\paragraph{The result under comment.} An infinite chain of identical lossless rings, each of circumference $L$, repeats with period $P$. Adjacent rings exchange light with field coupling $s$, $0<s<1$, so that $s^2$ is the power coupling. Then
\begin{equation}
\sin\frac{\beta L}{2}=\pm s\cos KP ,\qquad \frac{B}{F}=\frac{2}{\pi}\arcsin s ,\qquad V=\frac{2sP}{L}\,v_g .
\end{equation}
Here $\beta$ is the propagation constant in the ring waveguide, $K$ the Bloch wavenumber, $B$ the width of a band, $F$ the free spectral range and $V$ the speed at band centre. $B$ and $F$ are ordinary frequencies, and $v_g=d\omega/d\beta$ is the group velocity in the ring waveguide. Both $v_g$ and $s$ are taken as constant over the bands considered.

\paragraph{On ``obeys'': the equations behind the cosine.} The time factor is $e^{-i\omega t}$. Point couplers sit half a circumference apart, so each arc contributes $z=e^{i\theta}$ with $\theta=\beta L/2$. A coupler passes the amplitude $t$ within a ring and $is$ across, with $t^2+s^2=1$, and reflects nothing. Light that circulates clockwise in one ring therefore circulates counterclockwise in the next.

Let $u_n$ and $w_n$ be the clockwise amplitudes in ring $n$: $u_n$ travels to the right and is taken just after the left coupler, $w_n$ travels to the left and is taken just after the right coupler. Primes mark the counterclockwise waves. The coupler between rings $n$ and $n+1$ gives
\begin{equation}
w_n=z\,(t\,u_n+is\,w'_{n+1}),\qquad u'_{n+1}=z\,(is\,u_n+t\,w'_{n+1}),
\end{equation}
and the same pair with primed and unprimed amplitudes exchanged.

\paragraph{On ``$\pm$'': two mirror families.} Reflection in the chain axis exchanges the two senses of circulation. Form $U_n=u_n+p\,u'_n$ and $W_n=w_n+p\,w'_n$ with $p=\pm1$. The four equations separate into
\begin{equation}
W_n=z\,(t\,U_n+ips\,W_{n+1}),\qquad U_{n+1}=z\,(ips\,U_n+t\,W_{n+1}).
\end{equation}
A Bloch wave has $U_{n+1}=e^{iKP}U_n$ and $W_{n+1}=e^{iKP}W_n$. A nonzero solution requires
\begin{equation}
(1-ipsz\,e^{iKP})(1-ipsz\,e^{-iKP})=t^2z^2 .
\end{equation}
Multiply out, use $s^2+t^2=1$ and divide by $z$. This leaves $z^{-1}-z=2ips\cos KP$, that is,
\begin{equation}
\sin\theta=-p\,s\cos KP .
\end{equation}
The two signs thus belong to the two mirror parities. Both families fill the same frequency interval, so the sign does not double the bandwidth.

\paragraph{On ``free spectral range'': from phase to frequency.} A real $K$ requires $|\sin\theta|\le s$. Around each $\theta=m\pi$, with integer $m$, the band extends by $\arcsin s$ to either side. Its width in $\theta$ is $2\arcsin s$, and successive centres lie $\pi$ apart, which gives the ratio $B/F$. One step of $\pi$ in $\theta$ is a step of $2\pi/L$ in $\beta$. With constant $v_g$ this means
\begin{equation}
F=\frac{v_g}{L},\qquad d\omega=2F\,d\theta .
\end{equation}

\paragraph{On ``band-centre speed'': the fastest point.} Differentiation of the dispersion relation gives $|\cos\theta|\,|d\theta/dK|=sP\,|\sin KP|$. Replace $s^2\sin^2KP$ by $s^2-\sin^2\theta$:
\begin{equation}
\left|\frac{d\omega}{dK}\right|=2PF\sqrt{1-\frac{1-s^2}{\cos^2\theta}} .
\end{equation}
The root is largest at $\theta=m\pi$, where it equals $s$, and it vanishes at the band edges. Hence the band-centre speed is the maximum speed in the band. The delay per ring there is
\begin{equation}
\tau=\frac{P}{V}=\frac{1}{2sF},
\end{equation}
which contains neither $P$ nor $L$ separately.

\paragraph{Problem: which rings made these bands?} The following data for a chain of strongly coupled silicon rings are made for this exercise and rounded as readings are. The edges of two successive pass bands lie at
\begin{equation}
\begin{aligned}
f_1&=193190\ \mathrm{GHz}, & f_2&=193610\ \mathrm{GHz},\\
f_3&=193786\ \mathrm{GHz}, & f_4&=194204\ \mathrm{GHz}.
\end{aligned}
\end{equation}
The first band runs from $f_1$ to $f_2$, the second from $f_3$ to $f_4$. The edge errors are independent, with standard deviation $\sigma=$ 2 GHz. A separate reading gives a band-centre delay of 0.95 ps per ring, with standard deviation $\sigma_d=$ 0.02 ps. The layout has $L=$ 120 $\mu$m and $P=$ 30 $\mu$m, both taken without error. Find the power coupling $\kappa=s^2$, the group velocity $v_g$ and the speed $V$, with their errors.

\paragraph{On reading $F$ and $B$ from four edges.} Let $\bar f$ be the midpoint between the two band centres. The model places the edges at $\bar f-F/2\mp B/2$ and $\bar f+F/2\mp B/2$. The coefficient vectors of $\bar f$, $F$ and $B$ are mutually orthogonal, so least squares reduces to projections:
\begin{equation}
F=\frac{-f_1-f_2+f_3+f_4}{2},\qquad B=\frac{-f_1+f_2-f_3+f_4}{2}.
\end{equation}
Each projection has standard deviation $\sigma$, and the two are uncorrelated. The data give $F=$ 595.0 GHz and $B=$ 419.0 GHz.

One combination remains for a test of the model, $D=(f_1-f_2-f_3+f_4)/2$. It is half the difference of the two bandwidths. The model predicts zero with standard deviation $\sigma$, and the data give -1.0 GHz, which lies within that error.

\paragraph{On inverting the arcsine.} Put
\begin{equation}
x=\frac{\pi B}{2F},\qquad s=\sin x,\qquad \kappa=\sin^2x .
\end{equation}
Since $B<F$, $x$ lies between $0$ and $\pi/2$ and the inversion has one solution. Here $x=$ 1.106, so $s=$ 0.894 and $\kappa=$ 0.799.

The weak-coupling replacement $\arcsin s\to s$ would instead return $s=x$. For these data that exceeds one and contradicts $t^2+s^2=1$. The arcsine must be kept.

The relative bandwidth $B/F$ is plotted against the field coupling $s$, for the full relation and for its weak-coupling replacement. The two curves agree at small $s$, but the straight line reaches only 0.637 at $s=1$ and stays below the measured ratio of 0.704. The full curve crosses that ratio once, at $s=$ 0.894.

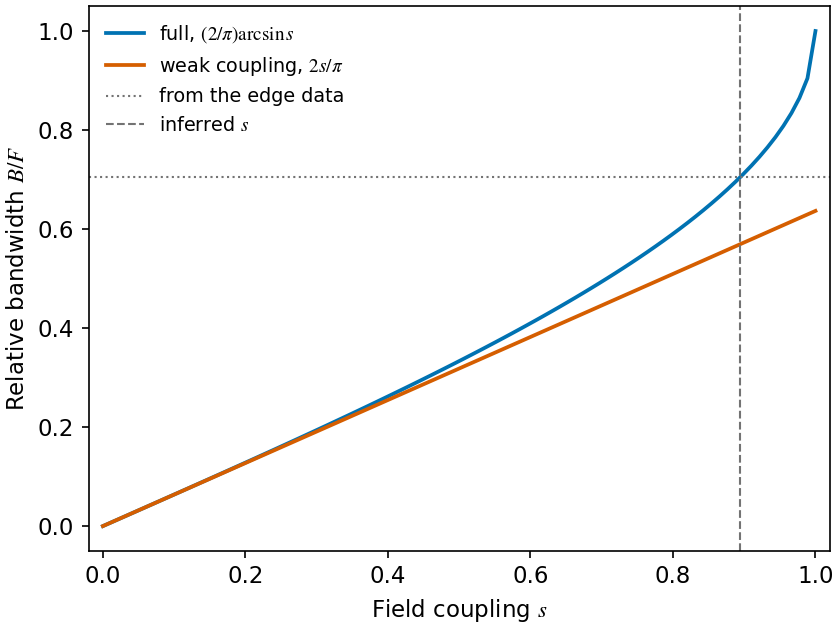

\paragraph{On the error of the coupling.} The derivatives of $\kappa$ with respect to $B$ and $F$ are $(\pi/2F)\sin2x$ and $-(\pi B/2F^2)\sin2x$. To first order in the errors,
\begin{equation}
\sigma_x=\frac{\pi\sigma}{2F}\sqrt{1+\frac{B^2}{F^2}},\qquad
\sigma_\kappa=\sigma_x\sin2x .
\end{equation}
The result is $\kappa=$ 0.799 $\pm$ 0.005. The linear step can be checked without expansion, because
\begin{equation}
\sin^2(x+\delta)-\sin^2x=\sin(2x+\delta)\sin\delta .
\end{equation}
For $\delta=+\sigma_x$ and $\delta=-\sigma_x$ the coupling changes by 0.00515 and -0.00520, while the linear formula gives a magnitude of 0.00517.

\paragraph{On the two velocities.} From $v_g=FL$ follows $\sigma_{v_g}=L\sigma$, hence $v_g=$ 71.40 $\pm$ 0.24 $\mu$m/ps. The corresponding group index $c/v_g$ is 4.20. It belongs to the chain in this exercise.

For $V=2sPF$ the errors of $s$ and $F$ must not be combined as if independent, since $s$ was itself computed from $F$. Write $V=2PF\sin(\pi B/2F)$ and differentiate with respect to the uncorrelated quantities:
\begin{equation}
\frac{\partial V}{\partial F}=2P(\sin x-x\cos x),\qquad
\frac{\partial V}{\partial B}=\pi P\cos x ,
\end{equation}
\begin{equation}
\sigma_V=P\sigma\sqrt{4(\sin x-x\cos x)^2+\pi^2\cos^2x}.
\end{equation}
This gives $V=$ 31.92 $\pm$ 0.10 $\mu$m/ps. Ignoring the correlation would replace $(\sin x-x\cos x)^2$ by $\sin^2x+x^2\cos^2x$ and raise the error to 0.15 $\mu$m/ps. The correlation helps because a larger $F$ at fixed $B$ lowers the inferred $s$, which offsets part of the rise in $V$. The slowing ratio is $V/v_g=2sP/L=$ 0.447.

\paragraph{On what the delay adds.} The edge data predict $\tau=1/(2sF)=$ 0.940 ps, with error $\tau\sigma_V/V=$ 0.003 ps. The measured delay differs from this by less than the combined standard deviation, so the two kinds of data agree.

The delay also tests an error that $D$ cannot reveal. Suppose every edge is read too far inside its band by $\varepsilon$. Then $B$ is too small by $2\varepsilon$, while $F$ and $D$ do not change. To first order the inferred coupling and predicted delay shift by
\begin{equation}
\delta\kappa=-\frac{\pi\varepsilon}{F}\sin2x,\qquad
\frac{\delta\tau}{\tau}=\frac{\pi\varepsilon}{F}\cot x .
\end{equation}
A shift equal to the error $\sigma_d$ of the delay reading corresponds to
\begin{equation}
\varepsilon_d=\frac{F}{\pi}\,\frac{\sigma_d}{\tau}\tan x,\qquad
|\delta\kappa|=2\kappa\,\frac{\sigma_d}{\tau}.
\end{equation}
These are 8.0 GHz and 0.034. Both exceed their random counterparts $\sigma$ and $\sigma_\kappa$. The quoted $\sigma_\kappa$ therefore rests on the premise that the edge readings have no common inward or outward bias; this delay reading alone does not secure that premise to the same accuracy.